\paragraph{On the conventions.}
The reference $\Phi$ is a closed-shell canonical Hartree--Fock determinant with orbital energies $\varepsilon_p$. Spin orbitals $i,j,k,l$ are occupied and $a,b$ are empty, every empty level lies above every occupied one, and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. Write $H=E_{\mathrm{HF}}+F+\lambda W$, with the Fock operator $F$ and the fluctuation potential $W$ in normal order. The parameter $\lambda$ counts orders, and $\lambda=1$ restores the full Hamiltonian. The first-order (MP1) amplitudes define
\begin{equation}
T=\frac{\lambda}{4}\sum_{jkab}\frac{\langle ab\|jk\rangle}{\varepsilon_j+\varepsilon_k-\varepsilon_a-\varepsilon_b}\,c_a^\dagger c_b^\dagger c_kc_j ,
\qquad \bar H=e^{-T}He^{T}.
\end{equation}
In IP-EOM-MBPT(2) the ionisation energies $I$ are eigenvalues of $M_{\mu\nu}=\langle\Phi|R_\mu^\dagger[\bar H,R_\nu]|\Phi\rangle$, where $R_\nu$ creates one hole (1h) or two holes and one particle (2h1p).

\paragraph{On the origin of the first sum.}
With $\Phi_i=c_i\Phi$, the diagonal 1h element is $\langle\Phi_i|\bar H|\Phi_i\rangle-\langle\Phi|\bar H|\Phi\rangle$. At $T=0$ it equals $-\varepsilon_i$, which is Koopmans' theorem. The amplitudes add $\lambda\langle\Phi_i|WT|\Phi_i\rangle-\lambda\langle\Phi|WT|\Phi\rangle$. The subtracted term is the MP2 correlation energy. The other is the same sum without the terms $j=i$ or $k=i$, because $T$ cannot remove an electron from the hole. These two sets contribute equally and turn the factor $1/4$ into $1/2$:
\begin{equation}
M_{ii}=-\varepsilon_i+A,\qquad
A=\frac{\lambda^2}{2}\sum_{kab}\frac{|\langle ik\|ab\rangle|^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_k}\ge0 .
\end{equation}
Thus $A$ is the pair correlation lost with the electron.

\paragraph{On what partitioning discards.}
The 2h1p block is replaced by its zeroth-order part, which is diagonal with entries $\varepsilon_a-\varepsilon_k-\varepsilon_l$. Those coupled to the hole are taken to differ from $-\varepsilon_i$. The first-order couplings have modulus $\lambda|\langle ia\|kl\rangle|$. Corrections to this block and to the couplings enter $I$ at order $\lambda^3$ and are dropped. Mixing between holes is also omitted: it enters at order $\lambda^4$ for different orbital energies and vanishes for different spin or symmetry. Eliminating the 2h1p coefficients gives
\begin{equation}\label{eq:part}
I=-\varepsilon_i+A-\frac{\lambda^2}{2}\sum_{akl}\frac{|\langle ia\|kl\rangle|^2}{\varepsilon_a-\varepsilon_k-\varepsilon_l-I},
\end{equation}
where $1/2$ compensates for counting each pair $kl$ twice. Setting $I=-\varepsilon_i$ on the right yields
\begin{equation}\label{eq:second}
-I=\varepsilon_i+\Sigma_{ii}(\varepsilon_i)+O(\lambda^3),
\end{equation}
with the second-order self-energy
\begin{equation}\label{eq:sigma}
\Sigma_{ii}(\omega)=\frac{\lambda^2}{2}\sum_{kab}\frac{|\langle ik\|ab\rangle|^2}{\omega+\varepsilon_k-\varepsilon_a-\varepsilon_b}
+\frac{\lambda^2}{2}\sum_{akl}\frac{|\langle ia\|kl\rangle|^2}{\omega+\varepsilon_a-\varepsilon_k-\varepsilon_l}.
\end{equation}
At $\omega=\varepsilon_i$ the first term is $-A$; call the second $B$. Through second order $I=-\varepsilon_i+A-B$. The first sum raises $I$. The second lowers it provided that the hole state lies below every 2h1p state to which it couples.

\paragraph{On dimensions.}
From here on, let all contributing terms share one denominator $D=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_k$ and one denominator $\Delta=\varepsilon_i+\varepsilon_a-\varepsilon_k-\varepsilon_l>0$. Define the positive energies $G$ and $V$ by
\begin{equation}
G^2=\frac{\lambda^2}{2}\sum_{kab}|\langle ik\|ab\rangle|^2,\qquad
V^2=\frac{\lambda^2}{2}\sum_{akl}|\langle ia\|kl\rangle|^2 ,
\end{equation}
so that $A=G^2/D$ and $B=V^2/\Delta$. A single combination of the degenerate 2h1p states couples to the hole, and the shift $s=I+\varepsilon_i$ is an eigenvalue of
\begin{equation}\label{eq:matrix}
\begin{pmatrix}A&V\\V&\Delta\end{pmatrix}.
\end{equation}
Hence $s/\Delta$ depends on two ratios, $V/\Delta$ and $A/\Delta$. If all orbitals are dilated with a length $L$, the integrals scale as $e^2/(4\pi\varepsilon_0L)$. If the gaps are assumed to scale as $\hbar^2/(m_eL^2)$, then $A$ and $B$ are multiples of the Hartree energy independent of $L$, while $V/\Delta$ grows as $L/a_0$, with $a_0$ the Bohr radius.

\paragraph{On weak and strong coupling.}
Put $d=\Delta-A\ne0$ and $x=V/|d|$. The root with the larger 1h weight, and that weight $Z=\partial s/\partial A$ from the Hellmann--Feynman theorem, are
\begin{equation}\label{eq:root}
s=A-\frac d2\left(\sqrt{1+4x^2}-1\right),\qquad
Z=\frac12\left(1+\frac1{\sqrt{1+4x^2}}\right).
\end{equation}
Expanding the square root for $x\ll1$ gives
\begin{equation}
s=A-\frac{V^2}{d}+\frac{V^4}{d^3}+\dots,\qquad Z=1-x^2+3x^4+\dots,
\end{equation}
and for $x\gg1$
\begin{equation}
s=A-\operatorname{sgn}(d)\left(V-\frac{|d|}{2}+\frac{d^2}{8V}+\dots\right),\qquad
Z=\frac12+\frac1{4x}+\dots
\end{equation}
The displacement from $A$ changes from quadratic to linear in $V$, and the hole becomes equally shared between two states. The branch points $x^2=-1/4$ place the crossover at $x=1/2$, where $Z=0.854$. The first series converges below this value and the second above it.

\paragraph{On the 2h1p gap.}
Since $\partial s/\partial\Delta=1-Z$, the two ends are
\begin{equation}
s=\begin{cases}
A-V^2/\Delta-AV^2/\Delta^2+O(\Delta^{-3}),&\Delta\to\infty,\\[2pt]
A/2+\sqrt{A^2/4+V^2}+(1-Z|_{\Delta=0})\,\Delta+O(\Delta^2),&\Delta\to0 .
\end{cases}
\end{equation}
The root stays finite as the gap closes, whereas $B$ diverges. That divergence comes from setting $I=-\varepsilon_i$ in the denominator of Eq.~\eqref{eq:part}.

\paragraph{On the pair term.}
Small $G$ or large $D$ means small $A$, and the opposite limits mean large $A$:
\begin{equation}
s=\begin{cases}
s|_{A=0}+Z|_{A=0}\,A+O(A^2),&A\to0,\\[2pt]
A+V^2/A+V^2\Delta/A^2+O(A^{-3}),&A\to\infty .
\end{cases}
\end{equation}
The divergence at $D\to0$ survives diagonalisation because it resides in the amplitudes. The crossover lies at $d=0$, or $G=\sqrt{\Delta D}$, where the larger 1h weight passes from the lower root to the upper one.

\paragraph{On the sign of the shift.}
For $d>0$, $s$ is the lower eigenvalue of the matrix \eqref{eq:matrix}. The upper one is positive, so $s$ has the sign of the determinant $A\Delta-V^2=\Delta(A-B)$. Second order therefore gives the sign of this root at any $x$. Both shifts vanish at $V/G=\sqrt{\Delta/D}$, where the Koopmans value is recovered although $Z<1$.

\paragraph{On the frozen frequency.}
Equation~\eqref{eq:part} and the diagonal Dyson equation $\omega=\varepsilon_i+\Sigma_{ii}(\omega)$, with $\omega=-I$, read respectively
\begin{equation}\label{eq:pair}
s=\frac{G^2}{D}-\frac{V^2}{\Delta-s},\qquad
s_{\mathrm{Dy}}=\frac{G^2}{D+s_{\mathrm{Dy}}}-\frac{V^2}{\Delta-s_{\mathrm{Dy}}}.
\end{equation}
The MP1 amplitudes thus freeze the first sum of Eq.~\eqref{eq:sigma} at $\omega=\varepsilon_i$. One iteration from $A-B$ gives, with remainders of order $\lambda^6$,
\begin{equation}\label{eq:fourth}
s=(A-B)\left(1-\frac B\Delta\right),\qquad
s_{\mathrm{Dy}}=(A-B)\left(1-\frac B\Delta-\frac AD\right).
\end{equation}
The roots of these two truncated equations first differ at fourth order, by $(A-B)A/D$.

\paragraph{On a model of N$_2$.}
Take filled levels $2\sigma_u$, $3\sigma_g$, $1\pi_u$ and an empty level $1\pi_g$, with the assumed energies $\varepsilon_u=-21$ eV, $\varepsilon_\sigma=-17.5$ eV, $\varepsilon_\pi=-17$ eV and $\varepsilon_a=4$ eV, respectively. All results below belong to this model.

The integrals conserve parity and axial angular momentum. With the particle in $1\pi_g$, the $3\sigma_g$ hole therefore couples to the hole pair $2\sigma_u1\pi_u$, and the $1\pi_u$ hole to $2\sigma_u3\sigma_g$. In the first sum, $k$ must belong to the same level as $i$. Each hole then has one denominator of each kind:
\begin{equation}
\Delta_\sigma=\varepsilon_a-\varepsilon_u-\delta,\qquad
\Delta_\pi=\varepsilon_a-\varepsilon_u+\delta,\qquad
D_i=2(\varepsilon_a-\varepsilon_i),
\end{equation}
where $\delta=\varepsilon_\pi-\varepsilon_\sigma=0.5$ eV. With assumed couplings at $\lambda=1$, the values are:

\begin{center}
\begin{tabular}{lcc}
\hline
 & $3\sigma_g$ & $1\pi_u$\\
\hline
$V$ (eV), assumed & 6 & 3\\
$G$ (eV), assumed & 2 & 5\\
$\Delta$ (eV) & 24.5 & 25.5\\
$D$ (eV) & 43 & 42\\
$A$ (eV) & 0.093 & 0.595\\
$B$ (eV) & 1.469 & 0.353\\
$x$ & 0.246 & 0.120\\
$Z$ & 0.949 & 0.986\\
$I$ (eV), Koopmans & 17.50 & 17.00\\
$I$ (eV), Eq.~\eqref{eq:second} & 16.124 & 17.242\\
$I$ (eV), Eq.~\eqref{eq:root} & 16.198 & 17.239\\
$I$ (eV), Dyson root of Eq.~\eqref{eq:pair} & 16.201 & 17.236\\
\hline
\end{tabular}
\end{center}

Both holes have $d>0$ and $x<1/2$, but they lie on opposite sides of $A=B$. The $3\sigma_g$ ionisation energy falls and the $1\pi_u$ one rises. All three correlated rows reverse the Koopmans order.

\paragraph{On where the order reverses.}
The two holes differ in symmetry, so their energies can cross as $\lambda$ grows. Equation~\eqref{eq:fourth} gives
\begin{equation}
I_\pi-I_\sigma=-\delta+K\lambda^2-Q\lambda^4+O(\lambda^6),
\end{equation}
where $K$ and $Q$ are the differences, $\pi$ minus $\sigma$, of $A-B$ and of $(A-B)B/\Delta$ at $\lambda=1$. Here $K=1.62$ eV and $Q=0.0859$ eV. Both sums favour reversal: $B_\sigma-B_\pi=1.12$ eV is the larger part of $K$, and $A_\pi-A_\sigma=0.502$ eV is the rest. Inverting the series for small $\delta/K$ locates the crossing at
\begin{equation}
\lambda_c^2=\frac{\delta}{K}+\frac{Q\delta^2}{K^3}+\dots
\end{equation}
The first term gives $\lambda_c=0.556$, both terms give $0.560$, and solving with Eq.~\eqref{eq:root} gives $0.560$. At second order the reversal requires $K>\delta$, whereas weak coupling requires $V<|d|/2$. The conditions involve different energy scales, and with $\delta$ small compared with $d$ the model satisfies both.

The two ionisation energies cross at $\lambda_c=0.560$, as the $3\sigma_g$ curve falls from its Koopmans value and the $1\pi_u$ curve rises more slowly. The figure shows $I$ against $\lambda$ from the matrix root, Eq.~\eqref{eq:root}, and from second order, Eq.~\eqref{eq:second}, with the orbital energies fixed and with $V$ and $G$ equal to $\lambda$ times their tabulated values. Second order follows the root closely and departs from it most for $3\sigma_g$ at $\lambda=1$, where it lies 0.074 eV lower.

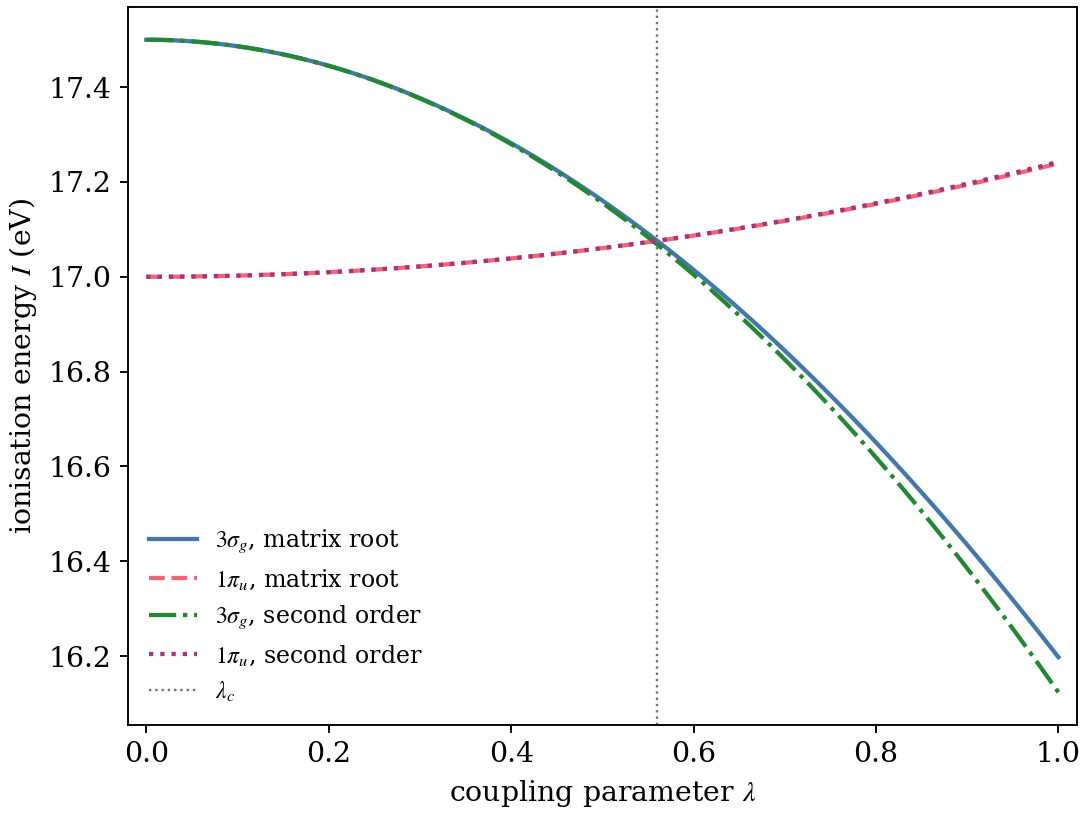

